Line-group irreps and helical quantum numbers

1. Premises and conventions

(P1) The chain is infinite and its axis is z. The screw S = (C_Q|f) is a counterclockwise rotation by 2π/Q about z combined with a translation f > 0 along z. Here Q ≥ 1 is a real number, rational or irrational. C = C_n is the rotation by 2π/n about z, with n a positive integer. S and C generate the group L.

(P2) We treat one electron without spin, with H = p²/(2mₑ) + V(r) and p = −iħ∇. The potential is invariant under L, and the states are bound in x and y. Representations are unitary and single-valued.

(P3) Light acts in first order, through a spatially uniform vector potential (dipole approximation). The transition amplitude for the polarisation vector ε is then proportional to the matrix element of ε·p.

(P4) A symmetry operation g acts on functions as (P_g ψ)(r) = ψ(gr). Hence P_g P_h = P_hg, which equals P_gh when g and h commute.

2. Structure of the group

Rotations about z and translations along z commute with one another, so SC = CS. Every element of L can therefore be written

g(t,s) = Sᵗ Cˢ, with t any integer and s = 0, 1, …, n − 1.

It acts on the coordinates as

x + iy → e^(iθ)(x + iy), z → z + tf, θ = 2πt/Q + 2πs/n. (1)

The shift along z fixes t, and the remaining rotation then fixes s, so this form is unique. In a product the values of t add, and the values of s add modulo n. Thus L is the direct product ℤ × ℤ_n for every Q.

An element with t ≠ 0 is a pure translation when t/Q + s/n is an integer, which requires a rational Q. Conversely, if Q = a/b with positive integers a and b, then g(a,0) is a pure translation. The chain is called commensurate for rational Q and incommensurate otherwise. Sections 3 to 6 make no use of a pure translation and hold in both cases.

3. Irreducible representations

In an irreducible representation (irrep) D of an abelian group, each D(g) commutes with all the others. By Schur's lemma it is a multiple of the identity. Every subspace is then invariant, so irreducibility forces the dimension to be one. The irrep is fixed by the two numbers D(S) and D(C), both of modulus 1.

No power of S other than the zeroth is the identity, so the phase of D(S) is free. We write D(S) = e^(ikf). Each phase occurs once as k runs through −π/f < k ≤ π/f.

From Cⁿ = 1 follows D(C)ⁿ = 1, so D(C) = e^(2πim/n) with m an integer modulo n. Therefore the irreps are

χ_(k,m)(t,s) = exp(ikft + 2πims/n), −π/f < k ≤ π/f, m modulo n. (2)

Each such function respects the multiplication law of section 2, and different labels give different values on S or on C. The list is thus complete and has no repetitions. Multiplying two of the exponentials gives

χ_(k,m) χ_(k′,m′) = χ_(k+k′, m+m′), χ_(k,m)* = χ_(−k,−m), (3)

with k read modulo 2π/f and m modulo n.

The operators P_g commute with H and with one another. The eigenfunctions of H can therefore be chosen to obey

ψ(gr) = χ_(k,m)(g) ψ(r). (4)

The labels k and m are the helical quantum numbers. Define

κ = 2π/(Qf).

As an example, take the function (x + iy)ˡ e^(iKz) G(x² + y²), with axial momentum ħK and axial angular momentum ħl. By (1), S multiplies it by e^(iKf + 2πil/Q) and C multiplies it by e^(2πil/n). Its labels are k ≡ K + lκ and m ≡ l, so k combines linear and angular momentum.

4. Transformation of the dipole operator

Put p₀ = p_z and p_± = p_x ± ip_y. Multiplying out confirms that

ε·p = ε_z p₀ + ½(ε_x − iε_y) p₊ + ½(ε_x + iε_y) p₋. (5)

By (1), the point gr has the coordinates x cos θ − y sin θ, x sin θ + y cos θ and z + tf. Let ψ_x, ψ_y and ψ_z denote the partial derivatives of ψ evaluated at gr. The chain rule gives

∂_x[ψ(gr)] = ψ_x cos θ + ψ_y sin θ,
∂_y[ψ(gr)] = −ψ_x sin θ + ψ_y cos θ,
∂_z[ψ(gr)] = ψ_z.

The first two combine to (∂_x ± i∂_y)[ψ(gr)] = e^(∓iθ)(ψ_x ± iψ_y). Inserting (4) on the left, we obtain for σ = 0, +1, −1

(p_σ ψ)(gr) = e^(iσθ) χ_(k,m)(g) (p_σ ψ)(r). (6)

Since θ = κft + 2πs/n, the factor e^(iσθ) is itself the irrep χ_(σκ,σ). By (3), the function p_σ ψ has the labels (k + σκ, m + σ).

5. Selection rules

Let ψ have the labels (k,m) and ψ′ the labels (k′,m′). Their squared moduli are invariant under L, so each can be normalised to 1 in every slab tf ≤ z < (t + 1)f. The matrix element for states normalised over N consecutive slabs is

M_σ = (1/N) ∫ ψ′* p_σ ψ d³r,

where the integral covers t = 0, …, N − 1. By (4) and (6), the operation g(t,s) multiplies the integrand by exp(iξt + 2πiμs/n), with

ξ = (k + σκ − k′)f, μ = m + σ − m′.

Let W be the wedge with 0 ≤ z < f and azimuth between 0 and 2π/n. For fixed t, its n images g(t,s)W fill slab t without overlap, whatever the value of Q. The operations preserve volume, so with J_σ the integral over W,

M_σ = J_σ × [Σ_s e^(2πiμs/n)] × [(1/N) Σ_t e^(iξt)]. (7)

Both brackets are geometric sums. The first equals n if μ is a multiple of n. Otherwise it equals (1 − e^(2πiμ))/(1 − e^(2πiμ/n)) = 0.

The second bracket equals 1 if ξ is a multiple of 2π. Otherwise its modulus is

|sin(Nξ/2)| / (N |sin(ξ/2)|) ≤ 1/(N |sin(ξ/2)|),

which tends to zero as N → ∞.

Write Δk = k′ − k and Δm = m′ − m. A nonzero matrix element of the infinite chain requires

axial polarisation (p₀): Δk = 0, Δm = 0; (8)

transverse polarisation (p_±): Δk = ±2π/(Qf), Δm = ±1. (9)

These hold modulo 2π/f and modulo n, and the two signs in (9) go together. By (5), the circular polarisation ε = (1, ±i, 0)/√2 selects p_±, while linear transverse polarisation contains both. The conditions are necessary ones: when they are met, M_σ = nJ_σ, and J_σ depends on the states.

6. The U axis

Suppose now that V is also invariant under a twofold rotation about an axis that meets z at a right angle. Taking this axis as x, we have U(x,y,z) = (x,−y,−z). U reverses both the azimuth and z, so it reverses both the angle and the shift in (1):

U g U = g⁻¹, U² = 1. (10)

For ψ obeying (4), define ψ_U(r) = ψ(Ur). Then

ψ_U(gr) = ψ(Ugr) = ψ(g⁻¹Ur) = χ_(k,m)(g)* ψ_U(r).

By (3), ψ_U has the labels (−k,−m). Because P_U commutes with H, it has the same energy as ψ. The levels thus pair as

E(k,m) = E(−k,−m). (11)

If the two sets of labels differ, ψ and ψ_U are independent. On this pair, g acts as the diagonal matrix with entries χ_(k,m)(g) and χ_(k,m)(g)*, and U exchanges the two functions. For some g the two entries differ, so a line invariant under L must be that of ψ or that of ψ_U. U preserves neither line. The pair therefore carries a two-dimensional irrep of the enlarged group.

The labels coincide when 2k ≡ 0 and 2m ≡ 0. This means k = 0 or π/f, together with m = 0 or, for even n, m = n/2. Each nonzero combination ψ ± ψ_U then carries a one-dimensional irrep with U = ±1.

7. Illustration: a model polyethylene zigzag chain

Place carbon atom j at ((−1)ʲρ, 0, jf), with its two hydrogen atoms at the same z and mirror images of each other in the plane y = 0. The 2₁ screw (x,y,z) → (−x,−y,z + f) takes each CH₂ unit into the next, so Q = 2. There is one carbon atom, off the axis, at each height, so n = 1 and the label m drops out. The x axis is a U axis and takes unit j into unit −j.

Here κ = π/f, and the shifts +κ and −κ are equal modulo 2π/f. With q = kf, rule (8) reads q → q and rule (9) reads q → q + π.

Model the backbone by two orthonormal hybrid orbitals on each carbon atom, pointing to atoms j − 1 and j + 1, with orbital energy zero. The Hamiltonian has the element −γ between the two hybrids of one atom and −β between the two hybrids of one bond, with β > γ > 0. By (4), the amplitudes on atom j are e^(iqj)(A, B). The eigenvalue equations are

EA = −(γ + βe^(−iq)) B, EB = −(γ + βe^(iq)) A.

They define a 2 × 2 matrix H(q). Put

w(q) = √(β² + γ² + 2βγ cos q), u(q) = (γ + βe^(iq))/w(q).

The lower band has E = −w with (A, B) = (1, u)/√2, and the upper band has E = +w with (A, B) = (1, −u)/√2. Both energies are even in q, as (11) demands. The transition energies from the lower to the upper band are

ΔE_z = 2w(q), ΔE_x = w(q) + w(q + π). (12)

Take the position operator to be diagonal, with each hybrid located at its carbon atom. The velocity v = (i/ħ)[H, r] takes the place of p/mₑ. Define the transition length d as the modulus of the matrix element of ħv divided by ΔE.

The commutator with z multiplies each hopping element by its axial displacement. Hence ħv_z = f dH(q)/dq, which conserves q. Between the two eigenvectors, dH/dq has the element iβ Re(e^(iq)u*) = iβ(β + γ cos q)/w, so

d_z = fβ(β + γ cos q)/(2w²). (13)

The commutator with x has the matrix element ΔE times that of x, so d_x is the modulus of the element of x. This operator multiplies the amplitudes on atom j by ρ(−1)ʲ = ρe^(iπj), which shifts q by π, in agreement with (9). The overlap of the two eigenvectors gives

d_x = (ρ/2) |1 − u(q + π)* u(q)|. (14)

Assume the model parameters f = 1.25 Å, ρ = 0.4 Å, β = 6 eV and γ = 2 eV; the results below are those of the model. Then κ = 2.51 Å⁻¹. Start in the lower band at k = π/(3f) = 0.838 Å⁻¹, where w = 7.21 eV.

Axial polarisation: the final state has the same k. Equations (12) and (13) give ΔE_z = 14.42 eV and d_z = 0.505 Å.

Transverse polarisation along x: the final label k + κ = 4π/(3f) reduces to k′ = −2π/(3f) = −1.68 Å⁻¹, where w = 5.29 eV. Equations (12) and (14) give ΔE_x = 12.50 eV and d_x = 0.384 Å. By (11), the U partner of this transition, from −π/(3f) to +2π/(3f), has the same energy.

The energy E = ±w of the two bands is plotted against the helical label k for β = 6 eV, γ = 2 eV and f = 1.25 Å, together with a copy of the upper band evaluated at k + κ. Axial light connects the lower band to the upper band at the same k, while light polarised along x connects it to the shifted copy. At the initial k = 0.838 Å⁻¹ these vertical distances are 14.42 eV and 12.50 eV, and the copy there has the energy of the upper band at k′ = −1.68 Å⁻¹.

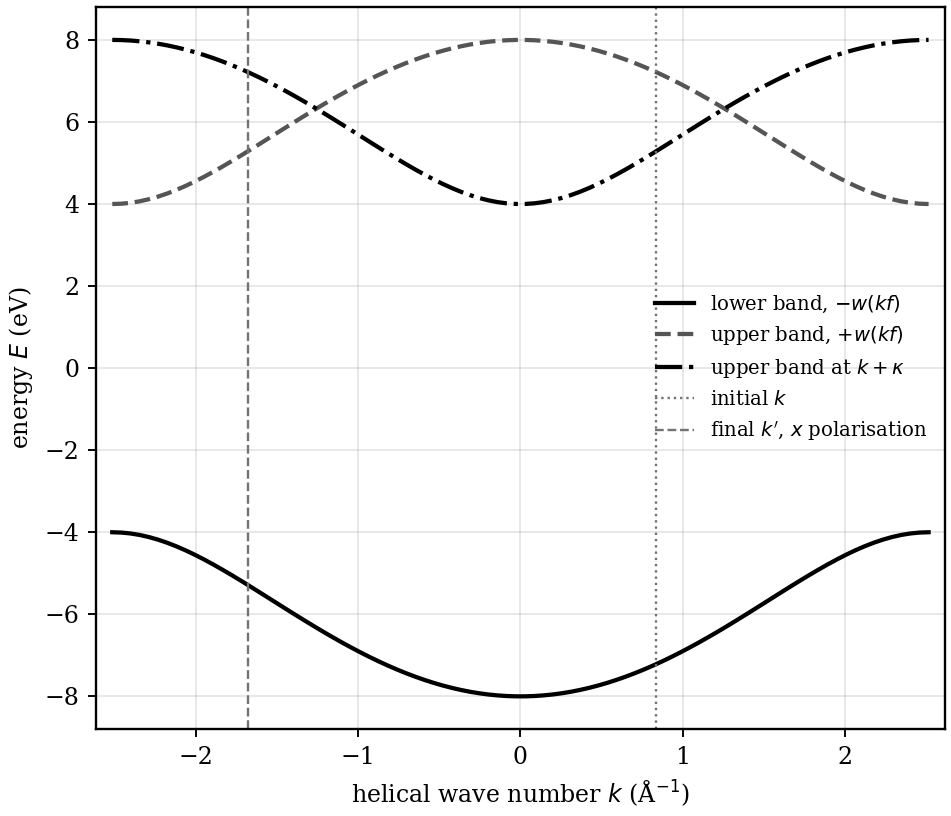

The pure translation S² has the length 2f and the eigenvalue e^(2ikf), so the ordinary Bloch wave number is k modulo π/f. Both final states have the Bloch wave number 0.838 Å⁻¹ of the initial state. The helical label distinguishes them: axial light reaches the one at 14.42 eV above the initial level, and light polarised along x reaches the one at 12.50 eV.